# Lossless pupil fill limit from étendue

I want a lower limit on the pupil fill at which an illuminator can deliver every collected ray of a spherical source to the wafer slit.

**Conventions.**

- Light travels in vacuum as geometrical rays.
- The optics are static mirrors with piecewise smooth surfaces. They neither scatter nor split rays.
- I replace the mask by a plane mirror, so diffraction by a pattern is outside the model.
- "Loss" means that a ray is stopped or misses the slit. Absorption in mirror coatings is not counted.
- The source is a sphere of radius $r$, and rays leave it through every surface point in every outward direction. No mirror sends collected rays back into the source.
- The slit has sides $W$ and $H$ at the wafer, and NA is the wafer-side numerical aperture.

## Problem 1. What do the mirrors conserve?

A ray crosses a plane at $(x,y)$ with direction cosines $(p,q)$ along the $x$ and $y$ axes. Express the phase-space element $dx\,dy\,dp\,dq$ through area and solid angle, and find what a lossless mirror train requires of the phase space at its exit.

**Solution.** With polar angle $\theta$ from the plane's normal and azimuth $\varphi$,

$$p=\sin\theta\cos\varphi,\qquad q=\sin\theta\sin\varphi .$$

The Jacobian of this change of variables is

$$\frac{\partial(p,q)}{\partial(\theta,\varphi)}=\sin\theta\cos\theta .$$

Since $d\omega=\sin\theta\,d\theta\,d\varphi$, I get $dp\,dq=\cos\theta\,d\omega$. The étendue element is therefore

$$dE=dx\,dy\,dp\,dq=\cos\theta\,dA\,d\omega .$$

For a fixed direction, $\cos\theta\,dA$ is the cross-section of the ray bundle perpendicular to the rays. In free flight this cross-section is the same wherever a surface cuts the bundle. I may therefore evaluate $E$ on a curved surface too, with $\theta$ measured from the local normal, provided each ray is counted once.

For reflections I use Liouville's theorem: rays that obey Fermat's principle in a static, smooth optical system conserve $dx\,dy\,dp\,dq$. A faceted mirror is handled piece by piece, each smooth piece conserving the étendue of the rays it receives.

The pieces cannot overlap at the exit. If two different source rays arrived at the same $(x,y,p,q)$, I could reverse that exit ray and trace it back. Reflection fixes the reversed path uniquely. Two source rays on this one path would mean that the one starting farther back passes through the source on its way to the exit, which the conventions exclude. The path therefore leads to one source ray, which contradicts the assumption.

A bundle of étendue $E_s$ thus occupies an exit volume $E_s$. If the exit accepts a phase-space volume $E_w$, then

$$\text{no loss}\quad\Longrightarrow\quad E_w\ge E_s .$$

## Problem 2. How much étendue does the collected source have?

The collected bundle consists of all source rays that pass an aperture on a sphere of radius $R>r$, concentric with the source. The aperture subtends the solid angle $\Omega$ at the centre. Find the étendue $E_s$.

**Solution.** I count the rays at the aperture. A ray leaving the source crosses the outer sphere once, so nothing is counted twice.

Seen from any aperture point, the source fills a circular cone around the local normal. The cone's half-angle $\alpha$ follows from the tangent to the source:

$$\sin\alpha=\frac rR .$$

The angular integral at each point is

$$\int\cos\theta\,d\omega=2\pi\int_0^{\alpha}\sin\theta\cos\theta\,d\theta=\pi\sin^2\alpha=\frac{\pi r^2}{R^2}.$$

The aperture area is $R^2\Omega$. Multiplying the two, I find that $R$ cancels:

$$\boxed{E_s=\pi r^2\,\Omega}$$

The step used no condition that $r/R$ be small.

A second count shows where the factor $\pi r^2$ comes from. For one fixed direction, the emitting side of the sphere has the projected area

$$2\pi r^2\int_0^{\pi/2}\sin\gamma\cos\gamma\,d\gamma=\pi r^2,$$

where $\gamma$ is the angle between the surface normal and that direction. A set of directions with total solid angle $\Omega$ then carries $\pi r^2\Omega$ again. It is the disc area $\pi r^2$ that enters, and not the surface area $4\pi r^2$.

## Problem 3. How much étendue can the slit accept?

At each wafer point the full pupil is the disc $p^2+q^2\le \mathrm{NA}^2$. The pupil fill ratio $f$ is the illuminated area in this disc divided by the area of the full disc. Find the étendue $E_w$ of a slit with the same fill at every point, and then for a fill that varies along the slit.

**Solution.** The full pupil has a rim angle $\theta_m$ with $\sin\theta_m=\mathrm{NA}$. Its area in direction cosines is

$$2\pi\int_0^{\theta_m}\sin\theta\cos\theta\,d\theta=\pi\,\mathrm{NA}^2 .$$

The illuminated part has area $f\pi\,\mathrm{NA}^2$, whatever its shape. Integration over the slit gives

$$\boxed{E_w=\pi\,\mathrm{NA}^2\,f\,WH}$$

If the fill depends on position, the same integral is

$$E_w=\pi\,\mathrm{NA}^2\int f(x,y)\,dx\,dy=\pi\,\mathrm{NA}^2\,\bar f\,WH,$$

with $\bar f$ the mean over the slit. The result keeps its form with $f$ replaced by $\bar f$.

If part of the disc is obscured, I let $f$ count the open illuminated area, still divided by the area of the full disc. The formula for $E_w$ is then unchanged.

## Problem 4. What lower limit on the lossless fill follows?

Combine the three results.

**Solution.** Lossless delivery requires $E_w\ge E_s$, so

$$\pi\,\mathrm{NA}^2 f\,WH\ \ge\ \pi r^2\Omega .$$

The factors $\pi$ cancel, and

$$\boxed{f\ \ge\ f_{\min}=\frac{r^2\,\Omega}{WH\,\mathrm{NA}^2}}$$

This is a necessary condition. It says that a smaller fill entails loss, and it does not supply a mirror design that reaches the limit. At $f=f_{\min}$ the two volumes are equal, so the source rays must fill the accepted phase space without gaps of finite volume.

Because $f\le1$, lossless delivery at any fill also requires

$$r^2\Omega\le WH\,\mathrm{NA}^2 .$$

The scaling follows directly. Doubling the source radius multiplies $f_{\min}$ by 4, while doubling the slit height $H$ halves it.

## Problem 5. Does an anamorphic projection change the limit?

Let the projection optics reduce the mask by $M_x$ along $x$ and by $M_y$ along $y$. The imaging maps are linear in position and in direction cosine:

$$x_m=M_x x,\quad y_m=M_y y,\quad p_m=\frac{p}{M_x},\quad q_m=\frac{q}{M_y}.$$

Here the index $m$ denotes the mask side, and I leave out signs from image inversion. Find the limit as seen at the mask.

**Solution.** The illuminated slit on the mask has sides $M_xW$ and $M_yH$. The circular wafer pupil becomes an ellipse with semi-axes $\mathrm{NA}/M_x$ and $\mathrm{NA}/M_y$, whose area is

$$\frac{\pi\,\mathrm{NA}^2}{M_xM_y}.$$

The linear map scales every part of the pupil by the same area factor, so the fill ratio $f$ is the same on both sides. The mask-side étendue is

$$E_m=(M_xW)(M_yH)\,f\,\frac{\pi\,\mathrm{NA}^2}{M_xM_y}=\pi\,\mathrm{NA}^2 f\,WH=E_w .$$

Both reductions drop out. I can work at the wafer or at the mask, as long as slit and pupil are taken on the same side.

## Problem 6. What is lost below the limit?

Suppose I choose $f<f_{\min}$ and define $u=f/f_{\min}$. Bound the fraction $T$ of collected power that can reach the slit for two sources:

1. a sphere with the same radiance on every ray;
2. a transparent sphere with uniform, isotropic volume emission.

**Solution.** The slit accepts the étendue $E_w=uE_s$, so the rays that arrive occupy at most the fraction $u$ of the source étendue.

**Uniform radiance.** Power is proportional to étendue, hence

$$T\le u .$$

**Transparent volume emitter.** Let $b$ be the distance of a ray's line from the source centre. The ray collects emission along a chord of length $2\sqrt{r^2-b^2}$. With $j$ the power emitted per volume and solid angle, its radiance is

$$L(b)=2j\sqrt{r^2-b^2}.$$

At the aperture of Problem 2 such a ray has $\sin\theta=b/R$. The étendue between $b$ and $b+db$ is therefore

$$dE=R^2\Omega\,2\pi\sin\theta\cos\theta\,d\theta=2\pi\Omega\,b\,db .$$

As a check, the total power is

$$\int_0^r L\,dE=4\pi j\Omega\int_0^r b\sqrt{r^2-b^2}\,db=\frac{4\pi r^3}{3}\,j\,\Omega ,$$

which is the source volume times $j\Omega$.

With $s=b^2/r^2$, étendue is spread evenly over $0\le s\le1$, and radiance is proportional to $\sqrt{1-s}$. The best choice keeps the brightest rays, $s\le u$. Exchanging any of them for an equal étendue of rays with larger $s$ cannot raise the power. Thus

$$T\le\frac{\int_0^u\sqrt{1-s}\,ds}{\int_0^1\sqrt{1-s}\,ds}=1-(1-u)^{3/2}.$$

For $0<u<1$ I have $(1-u)^{3/2}<1-u$, so this bound lies above $u$. The dim outer rays cost less power than their share of étendue. Both bounds reach 1 at $u=1$, so the lossless limit is the same for the two sources.

## Problem 7. Apply it to the 0.55 NA scanner

The slit measures 26 mm by 1 mm at the wafer, and the wafer-side numerical aperture is 0.55. I assume a model source of radius 0.4 mm and a collector solid angle of 5 sr. Find

1. the lower limit on the lossless fill;
2. what it means for a disc and for an annulus in the pupil;
3. the same limit from the mask side;
4. the upper limit on the source radius for lossless delivery at a fill of 0.2;
5. the power bounds for several fills.

**Solution.**

**1. The limit.** The source étendue is

$$E_s=\pi r^2\Omega,$$

which gives 2.51 mm² sr. The slit with a full pupil accepts

$$E_{\rm full}=\pi\,\mathrm{NA}^2WH,$$

or 24.7 mm² sr. Their ratio is the limit:

$$f_{\min}=\frac{E_s}{E_{\rm full}}=\frac{r^2\Omega}{WH\,\mathrm{NA}^2}.$$

**No pupil fill ratio below 0.102 can be lossless.** This limit belongs to the assumed source and collector.

**2. Pupil shapes.** I take the pupil to be unobscured and measure pupil radii as $\sigma=\sqrt{p^2+q^2}/\mathrm{NA}$. A centred disc of radius $\sigma$ then has $f=\sigma^2$, so a lossless disc needs at least

$$\sigma=\sqrt{f_{\min}},$$

which is 0.319.

An annulus has $f=\sigma_{\rm out}^2-\sigma_{\rm in}^2$. For an assumed outer radius $\sigma_{\rm out}$ of 0.9, lossless delivery requires

$$\sigma_{\rm in}\le\sqrt{\sigma_{\rm out}^2-f_{\min}},$$

so the inner radius may be at most 0.842. A thinner ring with the same outer edge has too little area.

**3. Mask side.** I assume reductions of 4 along the long side of the slit and 8 along the short side. The mask slit then measures 104 mm by 8 mm. The pupil ellipse has semi-axes 0.138 and 0.0688 in direction cosines. Dividing $E_s$ by the product of slit area and ellipse area gives 0.102, the same limit as at the wafer.

**4. Source size budget.** I solve the limit for the radius at a prescribed fill:

$$r_{\max}=\mathrm{NA}\sqrt{\frac{f\,WH}{\Omega}} .$$

At a fill of 0.2 and the assumed collector solid angle, no source radius above 0.561 mm is compatible with lossless delivery. The assumed source is smaller than this, so étendue does not forbid lossless delivery at that fill.

**5. Power bounds.** For $f<f_{\min}$ I use $u=f/f_{\min}$ in the formulas of Problem 6. For $f\ge f_{\min}$ étendue sets no bound below 1.

| Pupil fill $f$ | Bound on $T$, uniform radiance | Bound on $T$, transparent emitter |
|---|---|---|
| 0.025 | 0.246 | 0.345 |
| 0.05 | 0.492 | 0.637 |
| 0.1 | 0.983 | 0.998 |
| 0.2 | 1 | 1 |

The first three fills lie below $f_{\min}$ and entail loss for both source models. The last lies above it. To make a fill below the limit lossless at the same slit and NA, I must reduce $r^2\Omega$: a smaller source at fixed $\Omega$ does this without giving up collection angle, while a smaller $\Omega$ discards source rays before they enter the illuminator.

Step 5, the power bounds, is plotted here against the pupil fill $f$ for the slit of 26 mm by 1 mm at NA 0.55, with the source radius fixed at 0.4 mm and the collector solid angle at 5 sr. Below $f_{\min}$ the bound for uniform radiance rises in a straight line, while the bound for the transparent emitter lies above it and flattens towards the limit. Both reach 1 at $f_{\min}$ and stay there.

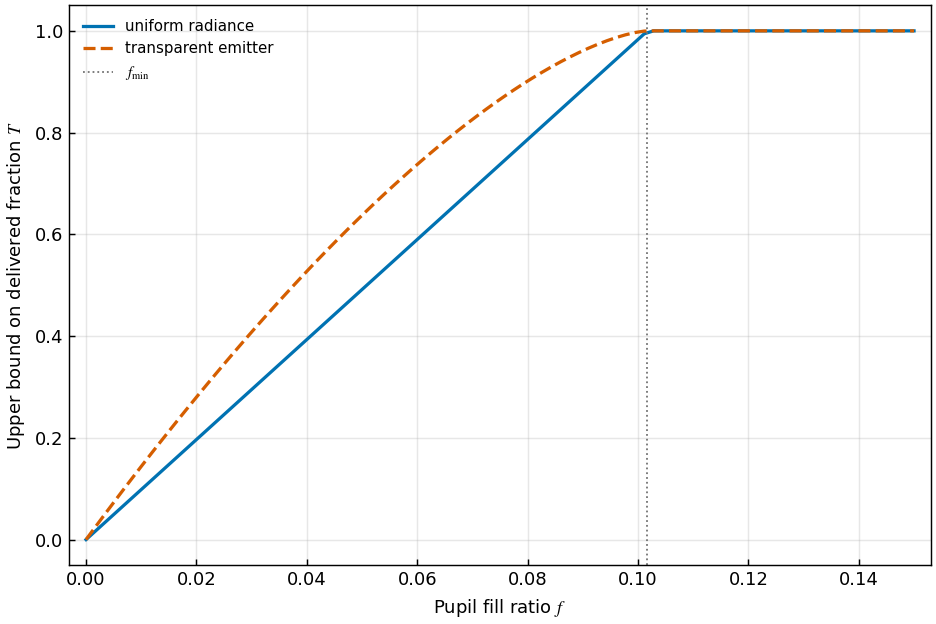

